# Reading an electron mass from an iteration

In a two-band model of a semiconductor superlattice, a trial energy $E_n$ is corrected step by step towards the bottom of the electron miniband C1. Here $f=\cos qd$ is half the trace of the one-period transfer matrix, $q$ the wave number, $d$ the period and $c=\hbar^2/2m_0$. The trial mass $m_t$ is chosen freely; the electron's true mass along the axis in this model, $m_z$, is hidden in the slope of $f$.

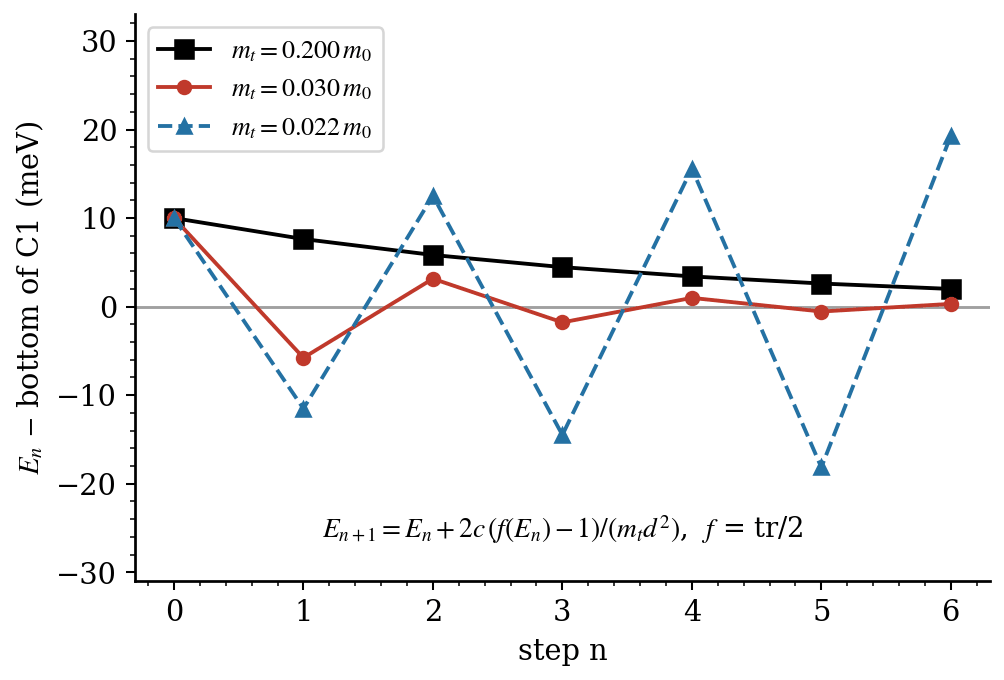

Read the black and red curves at step 4, to about ±0.5 meV. Both start at 10 meV, so the mean factor per step has size $|r|=(E_4/10)^{1/4}$, with $E_4$ measured from the zero line in meV.

| Curve | $E_4$ (meV) | $\lvert r\rvert$ | $m_z/m_0$ |
|---|---:|---:|---:|
| black | 3.5 | 0.77 | 0.046 |
| red | 1.0 | 0.56 | 0.047 |

The last column uses $r\approx1-m_z/m_t$, valid near the band bottom. The sign of $r$ comes from the figure: does the curve stay on one side of zero, or switch sides at every step?

Two very different paths thus contain the same mass, within the reading error. It also sets a limit: for $m_t<m_z/2\approx0.023\,m_0$, each error is larger than the last. One curve lies just beyond that limit, and its peaks show it.

A run of the calculation behind this took 0.02 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared with other jobs, which can slow a run.
